Front-to-back alignment error from wafer tilt in through-silicon viewing

RESULT. An alignment microscope with vertical chief rays looks down through a wafer of thickness t and refractive index m. The wafer normal leans from the vertical by a small angle β. A backside mark that lies straight beneath a front mark, measured along the wafer normal, is then read at the lateral distance

δ ≈ t β / m

from the front mark. A straight line of sight without refraction would give t β. The comments below supply the definitions and steps behind these two expressions.

COMMENT 1, on the premises.

(a) The front surface is plane. The back mark lies at depth t below it, measured along the normal.
(b) The wafer is homogeneous, isotropic and transparent, with a real index m > 1. The medium above it has index 1.
(c) The view is telecentric and vertical: the position assigned to a mark is the horizontal coordinate of the vertical ray by which the mark is seen. All lengths are referred to the object side, so the magnification drops out.
(d) Both marks are read with the wafer in the same pose.
(e) Angles are in radians, and |β| < π/2. The small-angle step is taken last.

The slope of the back face is absent from this list. The light that carries the reading starts at the back mark and leaves through the front surface, so the back face enters through the local depth t.

COMMENT 2, on "misplaced": relative to what?

Two marks are registered when the line joining them is parallel to the wafer normal. This definition belongs to the wafer and does not change when the wafer is tilted. The error is the reading that a registered pair produces, namely the coordinate of the back mark minus that of the front mark. At β = 0 this reading is zero, because a vertical ray then meets the surface at normal incidence and continues along the normal.

COMMENT 3, on the axes and the sign.

Let x be horizontal in the plane of tilt and let z point down, along the view. Put the origin at the front mark F. In components (x, z), the inward wafer normal and the direction along the front surface are

e_n = (sin β, cos β),
e_s = (cos β, −sin β).

They are unit vectors, and their scalar product is sin β cos β − cos β sin β = 0. For β > 0 the inward normal leans towards +x. The registered back mark B sits at t e_n, so its true horizontal coordinate is t sin β. This is the geometric value, which becomes t β to first order.

COMMENT 4, on where the vertical ray goes inside the wafer.

Follow the viewing ray downwards; by reversibility the light from the mark takes the same path upwards. In air its direction is (0, 1). The components of this direction in the wafer frame are

along e_s: −sin β,
along e_n: cos β.

The angle of incidence is therefore β. Snell's law gives the angle ψ between the refracted ray and the normal:

sin ψ = sin β / m.

The refracted ray stays in the plane of incidence and keeps the sign of its tangential component, so it drifts towards −s as it descends. Over the depth t the drift is t tan ψ. A ray that is to arrive at B, which has s = 0, must therefore enter at the surface point E with

s_E = + t tan ψ.

COMMENT 5, on the step from the surface point to the reading.

The vertical ray through E has the horizontal coordinate s_E cos β, since E lies at s_E e_s. The front mark is at x = 0. The error is thus

δ = t tan ψ cos β.

With tan ψ = sin ψ / √(1 − sin²ψ) and Snell's law,

δ = t sin β cos β / √(m² − sin²β).   (A)

No small-angle approximation has been made so far. Setting m = 1 in (A) turns the root into cos β and returns δ = t sin β, the geometric value of Comment 3.

COMMENT 6, on "small angle": what is dropped?

Expand the two factors of (A) in β:

sin β cos β = β − (2/3) β³ + …
1/√(m² − sin²β) = (1/m) [1 + β²/(2m²) + …]

Their product gives

δ = (t β / m) [1 + (1/(2m²) − 2/3) β² + …].   (B)

The leading term is the stated result. Formula (A) is odd in β, so there is no term in β², and the first correction is of third order. Reversing the tilt reverses the error.

Dropping the higher terms replaces the curve (A) by the straight line t β/m; both are plotted against β, together with (B) cut after the cubic term, for a thickness t = 775 μm and an assumed index m = 3.5. The line merges with the full result at small tilt and lies above it as β grows. The cubic term accounts for most of this difference over the range shown.

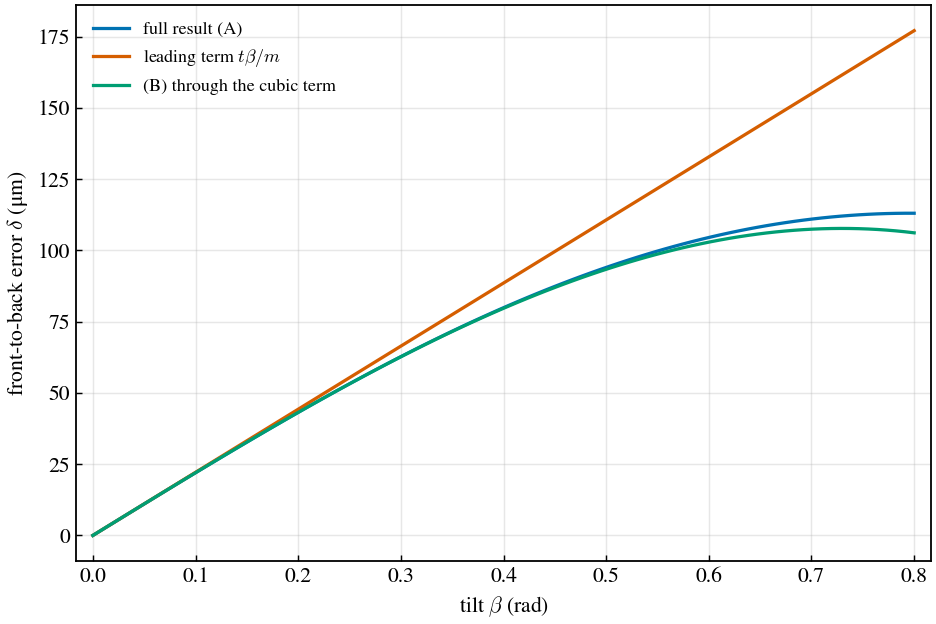

COMMENT 7, on the tempting answer t β (1 − 1/m).

A tilted plane-parallel plate displaces a transmitted ray sideways by t β (1 − 1/m) to first order. That expression answers another question: how far the apparent position of the back mark is from its true position in the laboratory. The registration error compares the apparent position with the front mark. The two are linked by

apparent position = true position − plate displacement
= t β − t β (1 − 1/m)
= t β / m.

Refraction thus removes the fraction 1 − 1/m of the geometric error and leaves the fraction 1/m.

COMMENT 8, on apparent depth.

For β ≠ 0, extend the vertical ray from E straight down, as if the wafer were absent. It crosses the wafer normal through F at a distance D from F. In the wafer frame this straight line makes the angle β with the normal, so D tan β = t tan ψ and

D = t tan ψ / tan β.

The crossing point has the horizontal coordinate D sin β = t tan ψ cos β, which is (A) again. As β → 0, D tends to t/m. The result can therefore be read as a geometric tilt error with the apparent depth t/m in place of the thickness t.

COMMENT 9, on the pivot and on focus.

The wafer need not turn about the front mark. A rotation about any other point equals the same rotation about F followed by a translation. The horizontal part of the translation adds the same amount to both readings and cancels in their difference. The vertical part moves the marks along the vertical rays and changes neither reading. For the same reason, refocusing along z between the two marks adds nothing, provided that the focusing motion itself is vertical.

COMMENT 10, on marks that are not registered.

Let the back mark have the offset S from registration, measured along e_s. Its entry point moves to S + t tan ψ, and the reading becomes

X = S cos β + δ.

The tilt therefore adds δ and also shortens the offset by the factor cos β. The shortening changes the reading by −S β²/2 at leading order. For fixed S it is of second order in β, whereas δ is of first order.

Suppose instead that the reading is used to place a new front mark above an existing back mark. Zero reading then puts the front mark at E, and the registration error in the wafer plane is t tan ψ. It differs from δ by the factor 1/cos β and has the same first-order value t β/m.

COMMENT 11, on a second route, by optical path.

The result can be obtained without drawing the vertical ray, from the way the optical path varies with direction. Let

u = (sin τ, −cos τ)

be a unit vector pointing up towards the instrument, at angle τ from the vertical. For a point source at (x, z) in air, the path to a distant wavefront normal to u exceeds that from F by

W = −x sin τ + z cos τ.

Hence dW/dτ = −x at τ = 0, and the depth z drops out. The telecentric coordinate is

x = −dW/dτ at τ = 0.

Now take the source at B. The ray leaving in direction u has the tangential component u·e_s = sin(β + τ), so its angle in air from the normal is θ = β + τ, and inside the wafer m sin ψ = sin θ. Its path in the wafer is m t / cos ψ. It emerges at t tan ψ along the surface from F, where the remaining path to the wavefront is shorter than that from F by t tan ψ sin θ. Therefore

W = m t / cos ψ − t tan ψ sin θ
= m t (1 − sin²ψ) / cos ψ
= m t cos ψ
= t √(m² − sin²θ).

Differentiation gives

−dW/dτ = t sin θ cos θ / √(m² − sin²θ),

and at τ = 0, where θ = β, this is (A).

COMMENT 12, on "vertical": a leaning chief ray.

Suppose that the chief rays are parallel to one another but lean by τ, so that their downward direction is (−sin τ, cos τ). Read both marks in the horizontal plane through F. The angle of incidence is now β + τ, with |τ| and |β + τ| below π/2, and the entry point is at s_E = t tan ψ with m sin ψ = sin(β + τ). In the laboratory this point is

(s_E cos β, −s_E sin β).

To reach the reading plane, the straight extension of the ray descends by s_E sin β and shifts by −s_E sin β tan τ. The reading is

Y(τ) = s_E (cos β − sin β tan τ)
= s_E cos(β + τ) / cos τ
= t sin(β + τ) cos(β + τ) / [cos τ √(m² − sin²(β + τ))].   (C)

To first order Y = t (β + τ)/m. Wafer tilt and chief-ray lean thus enter this error through their sum, and the error vanishes when the chief ray runs along the wafer normal, τ = −β. Choosing another horizontal reading plane shifts both marks equally and leaves Y unchanged.

COMMENT 13, on a cone of rays instead of one chief ray.

Premise (c) assigns the position by a single ray. Replace it by the midpoint of two rays of equal weight in the plane of tilt, inclined at +α and −α to the vertical, with 0 < α < π/2. Write

f(θ) = sin θ cos θ / √(m² − sin²θ).

By (C), the midpoint for a registered pair of marks is

t [f(β + α) + f(β − α)] / (2 cos α).

Since f is odd, this vanishes at β = 0. Since f′ is even, the first-order term in β is

δ_pair = t β f′(α) / cos α,   (D)

f′(α) = cos 2α / √(m² − sin²α) + sin²α cos²α / (m² − sin²α)^(3/2).

A change of reading plane shifts the two rays by opposite amounts, so the midpoint does not depend on focus. For small α,

δ_pair = (t β / m) [1 − (3/2)(1 − 1/m²) α² + …].

The bracket tends to 1 as α → 0. The result t β/m thus belongs to the chief ray, and a reading that weights inclined rays has its own coefficient.

COMMENT 14, on the direction of the error in the wafer plane.

The vertical and the wafer normal span one plane, and the refracted ray stays in it. For a registered pair the error therefore has no component perpendicular to that plane. Let the inward normal lean by small angles β_x and β_y towards two horizontal axes. To first order the error is the vector

(δ_x, δ_y) = (t/m) (β_x, β_y).

It points to the side towards which the inward normal leans.

COMMENT 15, on separating the error from a true offset.

Let the tilt belong to the chuck and stay fixed in the laboratory. Read the pair, turn the wafer by half a turn about its own normal, and read it again. The offset S changes sign in the laboratory, while δ does not:

X₁ = S cos β + δ,
X₂ = −S cos β + δ.

Half the sum is δ and half the difference is S cos β. If the tilt instead turns with the wafer, as in a half turn about the vertical, δ changes sign together with S. The sum is then zero, and this pair of readings does not separate the two contributions.

COMMENT 16, a numerical illustration.

Take a silicon wafer of thickness 775 μm, viewed at a vacuum wavelength of 1200 nm and tilted by 10 μrad. The photon energy is 1.03 eV. It lies below the compiled band gap of silicon, 1.12 eV at 300 K (Wing 2021), so one photon alone does not supply the gap energy. The wafer is modelled as a transparent plate with an assumed index m = 3.5 at this wavelength. The displacements that depend on m are therefore those of the model plate.

Geometric value: t β = 7.75 nm.
Part removed by refraction: t β (1 − 1/m) = 5.54 nm.
Front-to-back error: δ = t β / m = 2.21 nm.

The cubic term in (B) lowers this error by a fraction 6.3 × 10⁻¹¹. For the two-ray reading of Comment 13 with an assumed half-angle α = 0.2 rad, formula (D) gives 2.09 nm. With the chief-ray reading, a registered pair of marks on this tilted model wafer appears misregistered by 2.21 nm, towards the side to which the inward normal leans.